\section*{Persistent ligands when removal needs a ligand neighbour}

\subsection*{Statement}

A row of surface sites on a model titania surface starts with one chlorine ligand on every site. Water removes a ligand at the rate $k/2$ for each nearest neighbour that still carries chlorine. In a long row the fraction of sites still carrying chlorine after a time $t$ is
\begin{equation}
\theta_\infty(t)=\exp\left[-\left(1-e^{-kt}\right)\right],
\qquad
\theta_\infty(t\to\infty)=\frac1e .
\label{eq:long}
\end{equation}
An unlimited water dose therefore leaves the fraction $1/e=$ 0.368.

The same rule on a ring of four sites gives
\begin{equation}
\theta_4(t)=\frac38+\frac{x}{3}+\frac{x^2}{4}+\frac{x^4}{24},
\qquad x=e^{-kt},
\label{eq:four}
\end{equation}
with the final value $3/8$. In the variable $y=1-x$ this is the Taylor polynomial of degree four of the long-row result:
\begin{equation}
\theta_4=1-y+\frac{y^2}{2!}-\frac{y^3}{3!}+\frac{y^4}{4!},
\qquad
\theta_\infty=e^{-y}.
\label{eq:compare}
\end{equation}
A ring of $N\ge3$ sites gives the polynomial of degree $N$, and the long row is the limit $N\to\infty$.

\subsection*{Premises and conventions}

The removal step is the ligand exchange
\begin{equation}
\mathrm{Ti{-}Cl}+\mathrm{H_2O}\longrightarrow\mathrm{Ti{-}OH}+\mathrm{HCl}.
\end{equation}
The model assumes that this step needs a chlorine ligand on a nearest-neighbour site of the same row. The neighbour assists and keeps its own ligand. Two chlorine neighbours give the rate $k$, one gives $k/2$, and none gives zero. Removal is irreversible, ligands do not move, and different rows do not influence each other.

The rate constant $k$ refers to a fixed water pressure and temperature, so that $kt$ measures the dose. If $k$ changes with time, $kt$ is replaced by $\int_0^t k(t')\,dt'$, because every rate in the model carries the same factor $k$.

The row is closed into a ring, which makes all sites equivalent. A ring of three sites has no two sites that are not neighbours, so it ends with one ligand in every run. Four is the smallest number of sites for which two ligands can survive apart from each other, and for which the number of survivors depends on the order of removal.

\subsection*{Closed solution for four sites}

Up to rotation and reflection, five arrangements can occur:
\begin{itemize}
\item $A$: four ligands;
\item $B$: three ligands in succession;
\item $C$: two ligands on opposite sites;
\item $D$: two ligands on neighbouring sites;
\item $E$: one ligand.
\end{itemize}

In $A$ each of the four ligands has two chlorine neighbours, so $A\to B$ has the rate $4k$. In $B$ the middle ligand leaves at the rate $k$ and produces $C$. Each of the two end ligands leaves at the rate $k/2$, so $B\to D$ also has the total rate $k$. In $D$ each ligand leaves at the rate $k/2$, which gives $D\to E$ the rate $k$. Arrangements $C$ and $E$ contain no neighbouring pair and are final.

With $\tau=kt$ and $w_A,\dots,w_E$ denoting the probabilities of the arrangements, the rate equations are
\begin{equation}
\begin{array}{ll}
\dfrac{dw_A}{d\tau}=-4w_A, & \dfrac{dw_B}{d\tau}=4w_A-2w_B,\\[\smallskipamount]
\dfrac{dw_C}{d\tau}=w_B, & \dfrac{dw_D}{d\tau}=w_B-w_D,\\[\smallskipamount]
\dfrac{dw_E}{d\tau}=w_D. &
\end{array}
\label{eq:master}
\end{equation}
The starting values are $w_A=1$ and $w_B=w_C=w_D=w_E=0$. The first equation gives $w_A=x^4$. Integrating factors $e^{2\tau}$ for $w_B$ and $e^{\tau}$ for $w_D$, and direct integration for $w_C$, give
\begin{equation}
\begin{array}{l}
w_B=2(x^2-x^4),\\[\smallskipamount]
w_C=\frac12(1-x^2)^2,\\[\smallskipamount]
w_D=\frac43x-2x^2+\frac23x^4 .
\end{array}
\end{equation}
The probabilities add to one, hence
\begin{equation}
w_E=\frac12-\frac43x+x^2-\frac16x^4 .
\end{equation}

The remaining fraction is the mean number of ligands divided by four:
\begin{equation}
\theta_4=\frac{4w_A+3w_B+2w_C+2w_D+w_E}{4}.
\end{equation}
Inserting the probabilities gives Eq.~(\ref{eq:four}). For $t\to\infty$, $x$ vanishes and $w_C=w_E=1/2$. Half of the rings keep two ligands and half keep one. The mean is $3/2$ ligands per ring, which is the fraction $3/8$.

\subsection*{Numbers}

Take an assumed rate constant $k=$ 0.5 s$^{-1}$. After 2 s the five probabilities are $w_A=$ 0.0183, $w_B=$ 0.2340, $w_C=$ 0.3738, $w_D=$ 0.2320 and $w_E=$ 0.1418. The table compares the remaining fractions of the ring and the long row.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ (s) & $kt$ & $\theta_4$ & $\theta_\infty$ & $\theta_4-\theta_\infty$\\
\hline
1 & 0.5 & 0.67479 & 0.67471 & 0.000074\\
2 & 1.0 & 0.53222 & 0.53146 & 0.000760\\
4 & 2.0 & 0.42470 & 0.42119 & 0.003512\\
8 & 4.0 & 0.38119 & 0.37468 & 0.006510\\
$\infty$ & $\infty$ & 0.37500 & 0.36788 & 0.007121\\
\hline
\end{tabular}
\end{center}

The final fraction on the ring exceeds the long-row value by 1.94 \% of the latter. Half of the chlorine has left the long row when $1-e^{-kt}=\ln2$, that is, at
\begin{equation}
t_{1/2}=-\frac{\ln(1-\ln2)}{k}.
\end{equation}
This is 2.363 s. Solving $\theta_4=1/2$ for the ring gives 2.379 s.

\subsection*{Proof for a ring of any size}

Let $P_n$ be the probability that $n$ given successive sites all carry chlorine. Then $P_1$ is the remaining fraction. A bond here means a pair of neighbouring sites. If both its sites carry chlorine, each ligand assists the removal of the other at the rate $k/2$, so the bond causes removals at the total rate $k$.

A full run of $n<N$ sites has $n-1$ bonds inside it. They destroy the run at the total rate $(n-1)k$. In addition, a ligand just outside either end can assist the removal of the end ligand at the rate $k/2$. This requires $n+1$ successive ligands, and the two ends together contribute $kP_{n+1}$. For $n=N-1$ both ends adjoin the same outside site, and the sum is still $kP_N$. The full ring has $N$ bonds. Therefore
\begin{equation}
\begin{array}{ll}
\dfrac{dP_n}{d\tau}=-(n-1)P_n-P_{n+1}, & 1\le n<N,\\[\smallskipamount]
\dfrac{dP_N}{d\tau}=-NP_N, &
\end{array}
\label{eq:runs}
\end{equation}
with $P_n(0)=1$ for every $n$.

Write $P_n=x^{n-1}\phi_n$. The derivative of $x^{n-1}$ cancels the first term on the right of Eq.~(\ref{eq:runs}), which leaves $d\phi_n/d\tau=-x\phi_{n+1}$. Since $y=1-x$ obeys $dy/d\tau=x$,
\begin{equation}
\frac{d\phi_n}{dy}=-\phi_{n+1},
\qquad \phi_n(y=0)=1,
\qquad 1\le n<N.
\label{eq:phi}
\end{equation}
The last member follows from $P_N=x^N$ and is $\phi_N=x=1-y$. Integrating Eq.~(\ref{eq:phi}) downwards from $n=N-1$ adds one power of $y$ at each step:
\begin{equation}
\phi_n=\sum_{j=0}^{N-n+1}\frac{(-y)^j}{j!}.
\end{equation}
For $n=1$ this is the remaining fraction,
\begin{equation}
\theta_N(t)=\sum_{j=0}^{N}\frac{(-1)^j\left(1-e^{-kt}\right)^j}{j!}.
\label{eq:ring}
\end{equation}
For $N=4$, expansion in powers of $x$ returns Eq.~(\ref{eq:four}), which was obtained independently from the five arrangements.

\subsection*{The long row as a limit}

Taylor's theorem with the integral remainder gives
\begin{equation}
\theta_N-e^{-y}=(-1)^N\int_0^y\frac{(y-u)^N}{N!}\,e^{-u}\,du .
\label{eq:rest}
\end{equation}
Since $0\le y\le1$ and $e^{-u}\le1$, the difference obeys
\begin{equation}
\left|\theta_N-e^{-y}\right|\le\frac{y^{N+1}}{(N+1)!}\le\frac1{(N+1)!}.
\end{equation}
The bound tends to zero as $N\to\infty$ for all times at once. This proves Eq.~(\ref{eq:long}) and allows the limits of long time and long row to be taken in either order.

The sign in Eq.~(\ref{eq:rest}) shows that rings with even $N$ keep a larger fraction than the long row at every $t>0$, and rings with odd $N$ a smaller one. The final fractions for $N=3,4,5,6$ are 0.33333, 0.37500, 0.36667 and 0.36806.

How large must a ring be to follow the long row closely? The remaining fraction is plotted against the dose $kt$ for rings of three and four sites and for the long row, whose final value $1/e$ is marked. All three curves level off instead of falling to zero; the ring of three sites ends clearly below the long row, while the ring of four stays close to it at every dose.

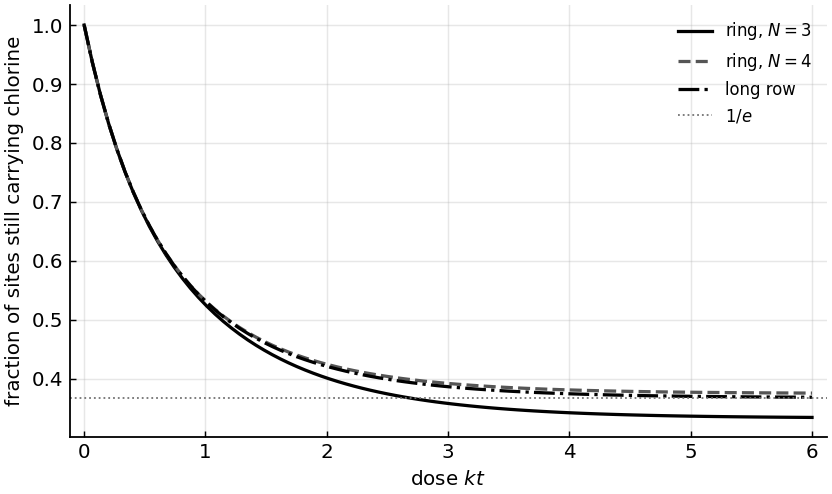

\subsection*{Consequences}

\paragraph{Why removal stops.} In the long row every $\phi_n$ tends to $e^{-y}$, so that $P_2=e^{-kt}P_1$. The probability that a given neighbour of a surviving ligand also carries chlorine is therefore
\begin{equation}
\frac{P_2}{P_1}=e^{-kt}.
\end{equation}
With two neighbours, the mean removal rate per surviving ligand is $2(k/2)e^{-kt}=ke^{-kt}$. Its integral over all times is 1, which gives the surviving fraction $e^{-1}$. The survivors are isolated ligands, and more water cannot remove them under the stated rule.

\paragraph{Rows with open ends.} The first removal from a full ring of $M+1$ sites leaves a full open row of $M$ sites. The ring and the open row therefore end with the same mean number of ligands. For $M\ge2$ the final fraction on the open row is
\begin{equation}
\theta_M^{\mathrm{open}}(\infty)=\frac{M+1}{M}\sum_{j=0}^{M+1}\frac{(-1)^j}{j!}.
\end{equation}
For $M=3$ this is $1/2$, in agreement with the mean of $3/2$ ligands left by arrangement $B$. For $M\to\infty$ the prefactor tends to 1 and the sum to $1/e$, so the open row has the same long-row limit for an unlimited dose.